# Where does the self-consistent Coulomb gap hold, and what does a remote gate do to it?

I am modelling localised electrons in a two-dimensional layer of a GaAs heterostructure, with a metal gate parallel to the layer. For the density of states at energy $E$ from the Fermi level I want to use the first of the two laws

$$g=\frac{2}{\pi}\frac{(4\pi\varepsilon)^2}{e^4}|E|\quad(d=2),\qquad g=\frac{3}{\pi}\frac{(4\pi\varepsilon)^3}{e^6}E^2\quad(d=3).$$

Why does the disorder not appear in them, and where do $2/\pi$ and $3/\pi$ come from? What are the leading corrections, at what energy does the gap end, and how far away must the gate be?

## Answer

Both laws are the low-energy limit of one nonlinear equation. The disorder fixes the width $\Delta$ of the gap, a gate adds a second energy $E_D$, and the linear law belongs to the window $E_D\ll|E|\ll\Delta$.

### 1. Premises and the equation

Take point electrons at zero temperature on fixed random sites in $d$ dimensions, with at most one electron per site, a neutralising background and no tunnelling. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, units are SI, and

$$K=\frac{e^2}{4\pi\varepsilon}.$$

Without interaction the site energies have a constant density $g_0$ per unit energy and unit $d$-dimensional volume. With interaction, the site energy $E_i$ includes the repulsion $U(r)$ of all other electrons and is measured from the Fermi level. Assume $g(-E)=g(E)$ and take $E\ge0$ from here on.

Moving an electron from a filled site $i$ to an empty site $j$ costs $E_j-E_i-U(r_{ij})$, because $E_j$ contained the repulsion of the electron being moved. The ground state therefore obeys

$$|E_i|+|E_j|\ge U(r_{ij}).$$

Let $V(w)$ be the volume around a site in which $U(r)>w$. For uncorrelated positions, a site at energy $E$ has on average $\int_0^\infty g(E')V(E+E')\,dE'$ partners across the Fermi level that violate the inequality. The self-consistent closure multiplies $g_0$ by the Poisson probability of no violation, assigning half of each violation to each member of the pair:

$$g(E)=g_0\exp\left[-\frac12\int_0^\infty g(E')\,V(E+E')\,dE'\right].\tag{1}$$

The independence of the partners and the weight $1/2$ are premises added to the stability inequality, and all results below are properties of (1). Since $V$ decreases with $w$, the solution $g(E)$ increases with $E$ and stays below $g_0$.

### 2. Dimensional analysis

Without a gate $U=K/r$, so $V=\Omega_d(K/w)^d$ with $\Omega_2=\pi$ and $\Omega_3=4\pi/3$.

The dimension of $g$ is $\text{energy}^{-1}\,\text{length}^{-d}$, and that of $K$ is energy times length. A density built from $K$ and $E$ without $g_0$ must be proportional to $E^{d-1}/K^d$. With $g_0$ one can form an energy $\Delta$, which I normalise by $\Delta^{d-1}=\Omega_dK^dg_0/[2(d-1)]$:

$$\Delta=\frac{\pi}{2}K^2g_0\quad(d=2),\qquad \Delta=\left(\frac{\pi}{3}K^3g_0\right)^{1/2}\quad(d=3).$$

Thus $\Delta\propto g_0\varepsilon^{-2}$ in two dimensions and $\Delta\propto g_0^{1/2}\varepsilon^{-3/2}$ in three. With $x=E/\Delta$ and $f=g/g_0$, equation (1) loses all parameters:

$$\ln f(x)=-(d-1)\int_0^\infty\frac{f(y)\,dy}{(x+y)^d}.\tag{2}$$

Low energy, large $g_0$ and small $\varepsilon$ are therefore the same limit, $x\to0$. High energy, small $g_0$ and large $\varepsilon$ are the limit $x\to\infty$.

### 3. Small $x$: the gap and its coefficient

First comes a bound that is free of $g_0$. Subtract the logarithm of (1) at two energies $E<E_1$:

$$\ln\frac{g(E_1)}{g(E)}=\frac12\int_0^\infty g(E')\,[V(E+E')-V(E_1+E')]\,dE'.\tag{3}$$

The integrand is positive. Keep the part $E'>E_1$, where $g(E')\ge g(E_1)$. The right side is then at least $Jg(E_1)$, with $J$ given below, so $g(E)\le g(E_1)\exp[-Jg(E_1)]$. Maximising over the unknown $g(E_1)$ gives

$$g(E)\le\frac{\exp(-1)}{J},\qquad J=\frac12\int_{E+E_1}^{2E_1}V(w)\,dw.\tag{4}$$

For $U=K/r$ and $E_1=2E$ one has $J\propto K^dE^{1-d}$. Hence $g$ vanishes at least as fast as $E^{d-1}$, whatever the value of $g_0$.

Now seek a power law, $f\simeq ax^p$. If $p>d-1$, the integral in (2) is finite at $x=0$ and gives $f(0)>0$, a contradiction. So $p=d-1$. The range $x\ll y\ll1$ then contributes $a\ln(1/x)$ to the integral, and the coefficients of $\ln x$ on the two sides of (2) agree if $a=1$. Restoring units,

$$g(E)\simeq g_0\left(\frac{E}{\Delta}\right)^{d-1}=A_dE^{d-1},\qquad A_d=\frac{2(d-1)}{\Omega_dK^d},$$

$$\boxed{A_2=\frac{2}{\pi K^2}=\frac{2}{\pi}\frac{(4\pi\varepsilon)^2}{e^4},\qquad A_3=\frac{3}{\pi K^3}=\frac{3}{\pi}\frac{(4\pi\varepsilon)^3}{e^6}.}$$

The disorder drops out because it enters through the upper cutoff of the logarithm, while $A_d$ is fixed by the coefficient of the logarithm. A weight $\eta$ in place of $1/2$ in (1) would multiply both coefficients by $1/(2\eta)$ and leave the exponents unchanged.

**Leading correction.** Put $f=x^{d-1}(1+cx^s)$ with $0<\operatorname{Re}s<1$ and linearise in $c$. The left side of (2) gains $cx^s$. The integral gains $cx^s$ times

$$\int_0^\infty t^{d-1+s}\left[\frac{1}{(1+t)^d}-\frac{1}{t^d}\right]dt=\frac{\Gamma(d+s)\Gamma(-s)}{\Gamma(d)}.$$

Here the subtracted term removes a piece independent of $x$, and the region $y\gtrsim1$ adds terms analytic in $x$. Matching the terms in $x^s$ and using the reflection formula for $\Gamma$ gives

$$\sin\pi s=\pi(1+s)\quad(d=2),\qquad \sin\pi s=\pi(1+s)(2+s)\quad(d=3).$$

For real $s$ in the strip the right sides exceed 1, so there is no real root. Each equation has one complex pair $s=\sigma\pm i\tau$ in the strip, which gives

$$g\simeq A_dE^{d-1}\left[1+C\left(\frac{E}{\Delta}\right)^{\sigma}\cos\left(\tau\ln\frac{E}{\Delta}+\varphi\right)\right].\tag{5}$$

| $d$ | $\sigma$ | $\tau$ | envelope factor per decade of decreasing $E$ |
|---|---|---|---|
| 2 | 0.341 | 0.716 | 0.456 |
| 3 | 0.133 | 0.987 | 0.735 |

The constants $C$ and $\varphi$ are pure numbers set by the region $x\sim1$, and the linearisation leaves them open. The power law is approached through oscillations in $\ln E$, whose envelope decays more slowly in three dimensions than in two.

### 4. Large $x$, and the crossover

Writing $f=1-(1-f)$ under the integral in (2) gives

$$\ln f=-\frac{1}{x^{d-1}}+(d-1)\int_0^\infty\frac{1-f(y)}{(x+y)^d}\,dy.$$

To leading order $1-f\simeq x^{1-d}$. Insert this in the remaining integral. For $d=2$ the range $1\ll y\ll x$ yields a logarithm. For $d=3$ the number $M=\int_0^\infty(1-f)\,dy$ is finite. The results are

$$f=1-\frac1x+\frac{\ln x}{x^2}+O(x^{-2})\quad(d=2),\qquad f=1-\frac{1}{x^2}+\frac{2M}{x^3}+\dots\quad(d=3).$$

The limiting forms $x^{d-1}$ and $1$ cross at $E=\Delta$. To bracket the true crossover, use $f\le1$ in (2) for a lower bound, and $f(y)\ge f(x)$ for $y>x$ for an upper bound:

$$\exp\left(-x^{1-d}\right)\le f(x)\le\exp\left[-f(x)\,(2x)^{1-d}\right].$$

The point $x_{1/2}$ at which $g=g_0/2$ then satisfies

$$\tfrac12(2\ln2)^{-1/(d-1)}\le x_{1/2}\le(\ln2)^{-1/(d-1)}.$$

It lies between 0.361 and 1.44 in two dimensions, and between 0.425 and 1.20 in three.

**Finite band.** Suppose the site energies end at $\pm B$, with $B\gg\Delta$. Cutting the integral in (1) at $B$ raises $\ln g$ directly by $[\Delta/(E+B)]^{d-1}$ to leading order. For $E\ll B$ this is a constant, equivalent to replacing $g_0$ by $g_0[1+(\Delta/B)^{d-1}]$. So $A_d$ is unchanged, and the scale $\Delta$ computed from this effective $g_0$ is larger by the fraction $(\Delta/B)^{d-1}/(d-1)$.

### 5. A gate at distance $D$ from a two-dimensional layer

Model the gate as a perfectly conducting plane. Each electron has an image at distance $2D$, so

$$U(r)=\frac{K}{r}-\frac{K}{\sqrt{r^2+4D^2}}=E_D\,u(\rho),\qquad u(\rho)=\frac1\rho-\frac{1}{\sqrt{1+\rho^2}},$$

with $\rho=r/2D$ and $E_D=K/2D$. The integral of $V$ is now finite: $\int_0^\infty V\,dw=\int U\,d^2r=4\pi KD$. The problem acquires one dimensionless parameter,

$$\lambda=\frac{g_0}{2}\int_0^\infty V\,dw=2\pi KDg_0=\frac{2\Delta}{E_D}.$$

Inserting $g(0)\le g(E')\le g_0$ in (1) at $E=0$ gives

$$\exp(-\lambda)\le\frac{g(0)}{g_0}\le\frac{W(\lambda)}{\lambda},\tag{6}$$

where the Lambert function is defined by $W\exp W=\lambda$. A gate at any finite distance thus leaves a nonzero density of states at the Fermi level.

**Close gate, $\lambda\ll1$.** Define $T(E)=\tfrac12g_0\int_E^\infty V\,dw$, so that $T(0)=\lambda$. One iteration of (1) gives $g/g_0=1-T+O(\lambda^2)$. A second gives

$$\ln\frac{g(0)}{g_0}\simeq\int_0^\infty(1-T)\,\frac{dT}{dE}\,dE=-\lambda+\frac{\lambda^2}{2},$$

$$\frac{g(0)}{g_0}=1-\lambda+\lambda^2+O(\lambda^3).\tag{7}$$

The gap is reduced to a dip of relative depth $\lambda$. The crossover to a deep gap lies at $\lambda\sim1$, that is, near the distance $D_*=1/(2\pi Kg_0)$.

**Remote gate, $\lambda\gg1$, in the window $E_D\ll E\ll\Delta$.** The relevant pairs have $r\ll D$, where $U\simeq K/r-E_D$ and $V\simeq\pi K^2/(w+E_D)^2$. The kernel of (2) becomes $(x+y+\delta)^{-2}$ with $\delta=E_D/\Delta$. Put $f=x+\kappa$ and expand to first order in $\kappa$ and $\delta$:

$$\frac{\kappa}{x}=-\kappa\int_0^\infty\frac{dy}{(x+y)^2}+2\delta\int_0^\infty\frac{y\,dy}{(x+y)^3}=\frac{\delta-\kappa}{x}.$$

Hence $\kappa=\delta/2$, and

$$g(E)\simeq A_2\left(E+\frac{E_D}{2}\right)=\frac{2}{\pi K^2}\left(E+\frac{K}{4D}\right).\tag{8}$$

The relative correction $E_D/2E$ adds to the one in (5) and grows to order unity at $E\sim E_D$.

**Remote gate, at the Fermi level.** Apply (4) with $E=0$ and $E_1=E_D/3$. Then $J=\pi KD\int_{1/3}^{2/3}\rho^2\,du$, where $\rho(u)$ is the inverse of $u(\rho)$. The integral equals 0.207, so

$$g(0)\le\frac{b}{KD},\tag{9}$$

with $b$ = 0.565. This bound is tighter than the upper bound in (6) for $\lambda$ above 120. If $g(0)$ tends to a limit as $g_0\to\infty$ at fixed $D$, dimensional analysis makes that limit a pure number times $1/KD$, and (9) shows that the number is at most $b$.

**Lowest energies, $E\ll E_D$.** For $r\gg D$ the interaction is dipolar, $U\simeq2KD^2/r^3$, so $V\simeq\pi(2KD^2/w)^{2/3}$. Use (3) between the energies $0$ and $E$. As $E\to0$ the integral is dominated by $E'\sim E$, where $g(E')\simeq g(0)$, and it reduces to $\tfrac12g(0)\int_0^EV\,dw$. Therefore

$$g(E)\simeq g(0)\left[1+\frac{3\pi}{2}KD\,g(0)\left(\frac{2E}{E_D}\right)^{1/3}\right].$$

With a remote gate, increasing $E$ thus takes $g$ through three regimes: a cube-root cusp on a finite floor, the linear law between $E_D$ and $\Delta$, and the approach $g_0(1-\Delta/E)$ to the bare density.

### 6. Numbers for a GaAs layer

I use the compiled static dielectric constant of GaAs, $\varepsilon_r$ = 12.87 (at 300 K, listed by Rakita 2019), and assume that it holds throughout the structure at zero temperature. Then $K$ = 112 meV nm and

- $A_2$ = 5.09 × 10⁹ cm⁻² meV⁻² for the layer;
- $A_3$ = 6.82 × 10¹⁴ cm⁻³ meV⁻³ for a bulk system of the same permittivity.

For the disorder, assume a model layer with $N$ = 10¹¹ cm⁻² sites, half of them filled, spread uniformly over a band of assumed half-width $B$ = 10 meV. The following values belong to this model.

The bare density is $g_0=N/2B$ = 5.00 × 10⁹ cm⁻² meV⁻¹. The gap width is $\Delta$ = 0.983 meV, or $\Delta/k_B$ = 11.4 K, and the corresponding pair separation is $K/\Delta$ = 114 nm. The half-depth point lies between 0.355 and 1.42 meV. The leading finite-band correction would raise the effective $g_0$ by the fraction $\Delta/B$ = 0.098; the values quoted here are those of the infinite band.

The gate crossover lies at $D_*$ = 28.4 nm. Four assumed gate distances give:

| $D$ (nm) | $E_D$ (meV) | $\lambda$ | upper bound on $g(0)/g_0$, the smaller of (6) and (9) |
|---|---|---|---|
| 5 | 11.2 | 0.176 | 0.860 |
| 50 | 1.12 | 1.76 | 0.452 |
| 500 | 0.112 | 17.6 | 0.120 |
| 5000 | 0.0112 | 176 | 0.0202 |

For the closest gate, (7) gives $g(0)/g_0$ ≈ 0.855, between the bounds 0.839 and 0.860 of (6). For the second gate $E_D$ is comparable to $\Delta$, so there is no linear window.

The density of states at the Fermi level falls from nearly $g_0$ to a small fraction of it as the gate moves out past $D_*$ = 28.4 nm. The plot shows the lower bound $\exp(-\lambda)$ on $g(0)/g_0$ and the smaller of the upper bounds (6) and (9) against $D$, with $\varepsilon_r$ = 12.87 and $g_0$ = 5.00 × 10⁹ cm⁻² meV⁻¹ held fixed. The two curves nearly coincide for a close gate, while for a remote gate they only bracket the floor.

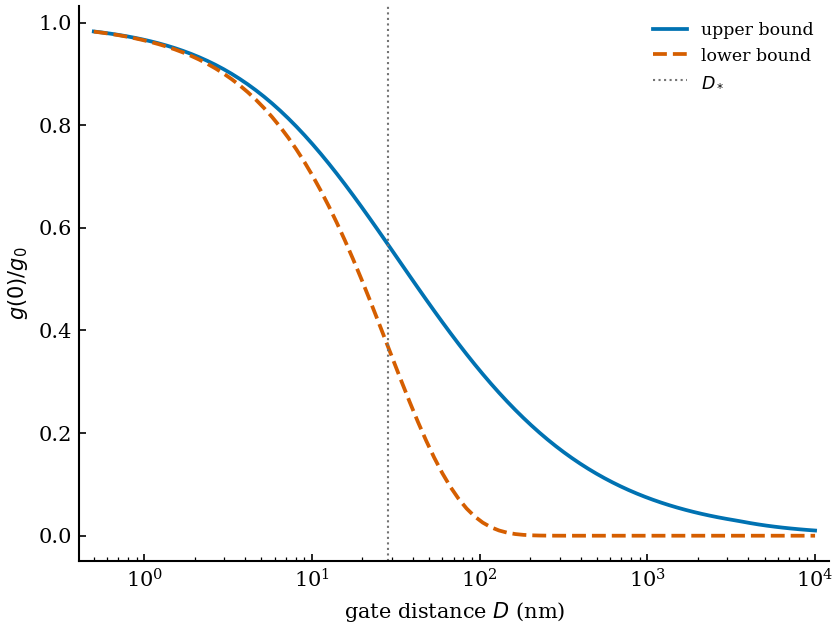

To keep the gate correction in (8) below one tenth at $E=\Delta/10$, the distance $D$ must exceed 25 times $K/\Delta$. For this layer the required distance is 2800 nm, a condition that the last of the four gates meets and the other three do not.